# Reorganisation energy at a film-covered metal electrode

## 1. Premises and conventions

SI units. Energies are free energies at fixed temperature. Permittivities are relative.

**Geometry.** Three zones are stacked along $z$:

- metal at $z<-L$,
- insulating film, permittivity $\varepsilon_2$, at $-L<z<0$,
- solvent, permittivity $\varepsilon_1$, at $z>0$.

**Metal.** A perfect conductor held at potential $\phi=0$. Its surface charge follows every change of charge or polarisation at once.

**Dielectrics.** Solvent and film are linear, local, isotropic and uniform up to their sharp boundary. They hold no mobile ions and no permanent polarisation.

**Two responses.** Polarisation has a fast (electronic) part and a slow (nuclear) part.

- Optical values $\varepsilon_1^{\rm op},\varepsilon_2^{\rm op}$: the fast part responds, the slow part is held at zero.
- Static values $\varepsilon_1^{\rm s},\varepsilon_2^{\rm s}$: both parts respond.
- All are positive, with $\varepsilon_1^{\rm s}>\varepsilon_1^{\rm op}$ and $\varepsilon_2^{\rm s}\ge\varepsilon_2^{\rm op}$.

**Ion.** Electron transfer changes the ion's charge by $\pm e$. This change is spread uniformly over a spherical shell of radius $a$, centred at $z=d$ with $d>a$. The medium $\varepsilon_1$ fills both sides of the shell. The ion does not move.

**Quantity sought.** $\lambda_o$ is the free energy released when the slow polarisation relaxes from equilibrium with the old charge to equilibrium with the new charge, the new charge being held fixed. Internal vibrations of the ion are not included.

## 2. Why $\lambda_o$ is a difference of two electrostatic energies

Divide space into small cells. Collect the charges outside the metal in a vector $q$ and the slow polarisation components in a vector $p$. Let the fast polarisation and the metal charge adjust to each $(q,p)$.

Linear response makes the free energy quadratic. Without permanent polarisation and with the metal at $\phi=0$, it has no linear terms:

$$G(p;q)=\tfrac12 q^{T}Aq-p^{T}Fq+\tfrac12 p^{T}Mp .$$

$A$ and $M$ are symmetric. $M$ is positive definite because the equilibrium is stable.

**Optical energy.** At $p=0$ the fast part alone responds, so

$$W_{\rm op}[q]=\tfrac12 q^{T}Aq .$$

**Static energy.** Minimising over $p$ gives $Mp=Fq$, so $p_{\rm eq}=M^{-1}Fq$. Insert this:

$$W_{\rm s}[q]=W_{\rm op}[q]-\tfrac12 (Fq)^{T}M^{-1}(Fq).$$

**Relaxation.** Let the charge change from $q_A$ to $q_B$, with equilibrium polarisations $p_A$ and $p_B$. Write $p_A=p_B+\delta$. The terms of $G(p_A;q_B)$ linear in $\delta$ are

$$\delta^{T}(Mp_B-Fq_B)=0 .$$

What remains is

$$\lambda_o=G(p_A;q_B)-G(p_B;q_B)=\tfrac12\delta^{T}M\delta .$$

With $\Delta q=q_B-q_A$ we have $\delta=-M^{-1}F\,\Delta q$. Hence

$$\lambda_o=\tfrac12(F\Delta q)^{T}M^{-1}(F\Delta q)=W_{\rm op}[\Delta q]-W_{\rm s}[\Delta q].$$

- The charge *difference* enters, not the initial or final charge.
- The sign of $\Delta q$ drops out, so oxidation and reduction have the same $\lambda_o$.
- The same electrostatic problem must be solved twice: once with optical and once with static permittivities.

## 3. Potential of the charge in three zones

Take the charge $+e$. Outside the shell its direct potential is that of a point charge at the centre. Since $d>a$, the whole film boundary lies outside the shell.

Let $s$ be the distance from the axis through the ion. Use the Lipschitz integral, valid for $z\ne d$:

$$\frac{1}{\sqrt{s^2+(z-d)^2}}=\int_0^\infty dk\,J_0(ks)\,e^{-k|z-d|}.$$

Each function $J_0(ks)e^{\pm kz}$ solves Laplace's equation. Try the following forms.

Solvent, outside the shell:

$$\phi_1=\frac{e}{4\pi\varepsilon_0\varepsilon_1}\int_0^\infty dk\,J_0(ks)\left[e^{-k|z-d|}+B(k)\,e^{-k(z+d)}\right].$$

Film:

$$\phi_2=\frac{e}{4\pi\varepsilon_0\varepsilon_1}\int_0^\infty dk\,J_0(ks)\,e^{-kd}\,T(k)\,\frac{\sinh k(z+L)}{\sinh kL}.$$

The second form vanishes at $z=-L$, as the metal demands. Two conditions remain at $z=0$, where $|z-d|=d-z$.

Continuity of $\phi$:

$$1+B=T .$$

Continuity of $\varepsilon\,\partial_z\phi$, there being no free charge on the boundary:

$$\varepsilon_1(1-B)=\varepsilon_2\,T\coth kL .$$

Eliminate $T$ and solve for $B$:

$$B=\frac{\varepsilon_1\sinh kL-\varepsilon_2\cosh kL}{\varepsilon_1\sinh kL+\varepsilon_2\cosh kL}.$$

Multiply numerator and denominator by $2e^{-kL}$:

$$B=\frac{(\varepsilon_1-\varepsilon_2)-(\varepsilon_1+\varepsilon_2)e^{-2kL}}{(\varepsilon_1+\varepsilon_2)-(\varepsilon_1-\varepsilon_2)e^{-2kL}} .$$

Divide both by $\varepsilon_1+\varepsilon_2$:

$$B(k)=\frac{r-e^{-2kL}}{1-r\,e^{-2kL}},\qquad r=\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1+\varepsilon_2}.$$

The potentials meet all boundary conditions and vanish at infinity. By the uniqueness theorem of electrostatics they are the solution.

## 4. Electrostatic energy

Build up the charge from zero. The potential grows in proportion to it, which gives

$$W=\tfrac12\int\rho\,\phi\,dV .$$

Here $\rho$ is the charge placed on the ion. The metal's charge sits at $\phi=0$ and adds nothing.

**Direct part.** On the shell the direct potential is $e/(4\pi\varepsilon_0\varepsilon_1a)$. Half its product with $e$ is

$$W_{\rm direct}=\frac{e^2}{8\pi\varepsilon_0\varepsilon_1}\,\frac1a .$$

**Induced part.** The $B$ term of $\phi_1$ is harmonic throughout $z>0$, including the inside of the shell. By the mean value theorem its average over the shell equals its value at the centre, $s=0$, $z=d$. Hence

$$W_{\rm ind}=\frac{e^2}{8\pi\varepsilon_0\varepsilon_1}\int_0^\infty dk\,e^{-2kd}B(k).$$

**Sum.** Define $\kappa=e^2/(8\pi\varepsilon_0)$ and

$$I=\int_0^\infty dk\,e^{-2kd}\,\frac{r-e^{-2kL}}{1-r\,e^{-2kL}} .$$

Then

$$W=\frac{\kappa}{\varepsilon_1}\left[\frac1a+I\right].$$

## 5. Three-zone result

Evaluate $I$ with $r^{\rm op}$, formed from the optical permittivities, and with $r^{\rm s}$, formed from the static ones. Section 2 then gives

$$\boxed{\;\lambda_o=\frac{\kappa}{\varepsilon_1^{\rm op}}\left[\frac1a+I^{\rm op}\right]-\frac{\kappa}{\varepsilon_1^{\rm s}}\left[\frac1a+I^{\rm s}\right]\;}$$

The film's own slow polarisation is included through the difference between $\varepsilon_2^{\rm s}$ and $\varepsilon_2^{\rm op}$.

## 6. Image series

Rewrite the numerator of $B$:

$$r-e^{-2kL}=r\left(1-r\,e^{-2kL}\right)-(1-r^2)\,e^{-2kL}.$$

Both permittivities are positive, so $|r|<1$. The geometric series therefore converges for every $k\ge0$:

$$B(k)=r-(1-r^2)\sum_{n=1}^{\infty}r^{\,n-1}e^{-2nkL}.$$

After multiplication by $e^{-2kd}$, the absolute values of the terms in the sum add up to at most $e^{-2kd}/(1-|r|)$. This bound is integrable, so sum and integral may be exchanged:

$$I=\frac{r}{2d}-(1-r^2)\sum_{n=1}^{\infty}\frac{r^{\,n-1}}{2(d+nL)} .$$

Reading of the terms, as seen from the solvent:

- an image $re$ at $z=-d$, due to the solvent–film boundary,
- images $-(1-r^2)r^{\,n-1}e$ at $z=-(d+2nL)$, due to the metal seen through the film.

**Remainder.** Stop after $n=N$. Each omitted denominator is at least $2[d+(N+1)L]$. The omitted powers of $|r|$ sum to $|r|^N/(1-|r|)$. With $1-r^2=(1-|r|)(1+|r|)$,

$$|R_N|\le\frac{(1+|r|)\,|r|^{N}}{2\,[d+(N+1)L]} .$$

## 7. Effect of the film

From the two boundary conditions, with $\tau=\tanh kL$,

$$\frac{1+B}{\varepsilon_1}=\frac{2\tau}{\varepsilon_1\tau+\varepsilon_2}.$$

Write $B=-1+(1+B)$ in $W$ and use $\int_0^\infty e^{-2kd}dk=1/(2d)$. Then

$$\lambda_o=\lambda_{\rm bare}+2\kappa\int_0^\infty dk\,e^{-2kd}\left[\frac{\tau}{\varepsilon_1^{\rm op}\tau+\varepsilon_2^{\rm op}}-\frac{\tau}{\varepsilon_1^{\rm s}\tau+\varepsilon_2^{\rm s}}\right],$$

$$\lambda_{\rm bare}=\kappa\left(\frac1a-\frac1{2d}\right)\left(\frac1{\varepsilon_1^{\rm op}}-\frac1{\varepsilon_1^{\rm s}}\right).$$

**Thin limit.** For $L\to0$ at fixed $d$, $\tau\to0$ at each $k$. The bracket is bounded, so the integral vanishes by dominated convergence. Thus $\lambda_o\to\lambda_{\rm bare}$, the value for an ion at distance $d$ from bare metal.

**Thick limit.** For $L\to\infty$, $\tau\to1$ at each $k>0$. The same theorem gives

$$\lambda_\infty-\lambda_{\rm bare}=\frac{\kappa}{d}\left[\frac1{\varepsilon_1^{\rm op}+\varepsilon_2^{\rm op}}-\frac1{\varepsilon_1^{\rm s}+\varepsilon_2^{\rm s}}\right].$$

**Sign.** For $\tau>0$ the static denominator exceeds the optical one, so the bracket is positive. At fixed $d$, a film of any thickness $L>0$ raises $\lambda_o$ above its bare-metal value.

**Growth with thickness.** Differentiate one term:

$$\frac{d}{d\tau}\,\frac{\tau}{\varepsilon_1\tau+\varepsilon_2}=\frac{\varepsilon_2}{(\varepsilon_1\tau+\varepsilon_2)^2}.$$

The bracket grows with $\tau$ if this derivative is larger for the optical values. Take the square root and invert:

$$\frac{\varepsilon_1^{\rm s}}{\sqrt{\varepsilon_2^{\rm s}}}\tau+\sqrt{\varepsilon_2^{\rm s}}>\frac{\varepsilon_1^{\rm op}}{\sqrt{\varepsilon_2^{\rm op}}}\tau+\sqrt{\varepsilon_2^{\rm op}} .$$

Since $\varepsilon_2^{\rm s}\ge\varepsilon_2^{\rm op}$, a sufficient condition is

$$\frac{\varepsilon_1^{\rm s}}{\sqrt{\varepsilon_2^{\rm s}}}>\frac{\varepsilon_1^{\rm op}}{\sqrt{\varepsilon_2^{\rm op}}} .$$

Because $\tau$ rises with $L$ at each $k>0$, $\lambda_o$ then rises with $L$ at fixed $d$. A film without slow polarisation, $\varepsilon_2^{\rm s}=\varepsilon_2^{\rm op}$, meets the condition by the premise on the solvent.

## 8. Numerical illustration: oxide-covered metal contact

Model system: a metal contact under a thin gate-type oxide, with a redox ion in a polar solvent above it. All parameters are assumed:

| Parameter | Assumed value |
|---|---|
| shell radius $a$ | 0.35 nm |
| ion–film distance $d$ | 0.5 nm |
| film thickness $L$ | 2 nm |
| solvent $\varepsilon_1^{\rm op}$, $\varepsilon_1^{\rm s}$ | 1.8, 78 |
| film $\varepsilon_2^{\rm op}$, $\varepsilon_2^{\rm s}$ | 2.1, 3.9 |

**Reflection factors.** $r^{\rm op}=$ −0.0769 and $r^{\rm s}=$ 0.905. They differ in sign: the film has the larger optical permittivity, the solvent the larger static one.

**Prefactor.** $\kappa=$ 0.720 eV nm.

**Integrals.** $I^{\rm op}=$ −0.268 nm$^{-1}$ and $I^{\rm s}=$ 0.801 nm$^{-1}$.

**Image check.** The optical series stopped at $N=2$ gives −0.267 nm$^{-1}$. The bound on its remainder is 4.9 × 10⁻⁴ nm$^{-1}$, and the integral lies within it.

**Energies.**

- $W_{\rm op}=$ 1.04 eV
- $W_{\rm s}=$ 0.0338 eV
- $\lambda_o=W_{\rm op}-W_{\rm s}=$ 1.00 eV

**Thickness dependence.** Keep $d$ and all permittivities, and add two further assumed thicknesses and the two limits:

| $L$ (nm) | $I^{\rm op}$ (nm$^{-1}$) | $I^{\rm s}$ (nm$^{-1}$) | $\lambda_o$ (eV) |
|---|---|---|---|
| $\to0$ | −1.00 | −1.00 | 0.726 |
| 1 | −0.394 | 0.717 | 0.952 |
| 2 | −0.268 | 0.801 | 1.00 |
| 4 | −0.183 | 0.850 | 1.04 |
| $\to\infty$ | −0.0769 | 0.905 | 1.08 |

The model meets the sufficient condition of Section 7, and $\lambda_o$ rises down the table. At $L=$ 2 nm it has covered 78.6 percent of the interval from the bare-metal value to the thick-film value.

The plot below shows $\lambda_o$ against the film thickness $L$, with $a=$ 0.35 nm, $d=$ 0.5 nm and all permittivities held fixed; the horizontal lines mark the two limits. The energy climbs steeply from the bare-metal value while the film is thin, then flattens and approaches the thick-film value only slowly.

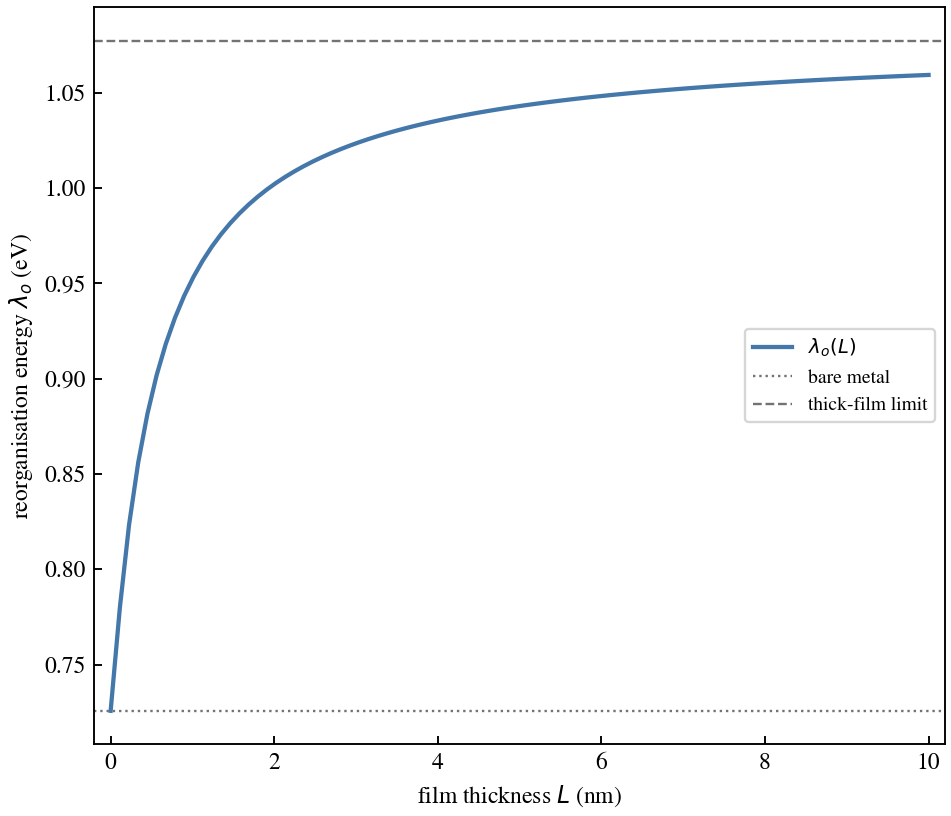

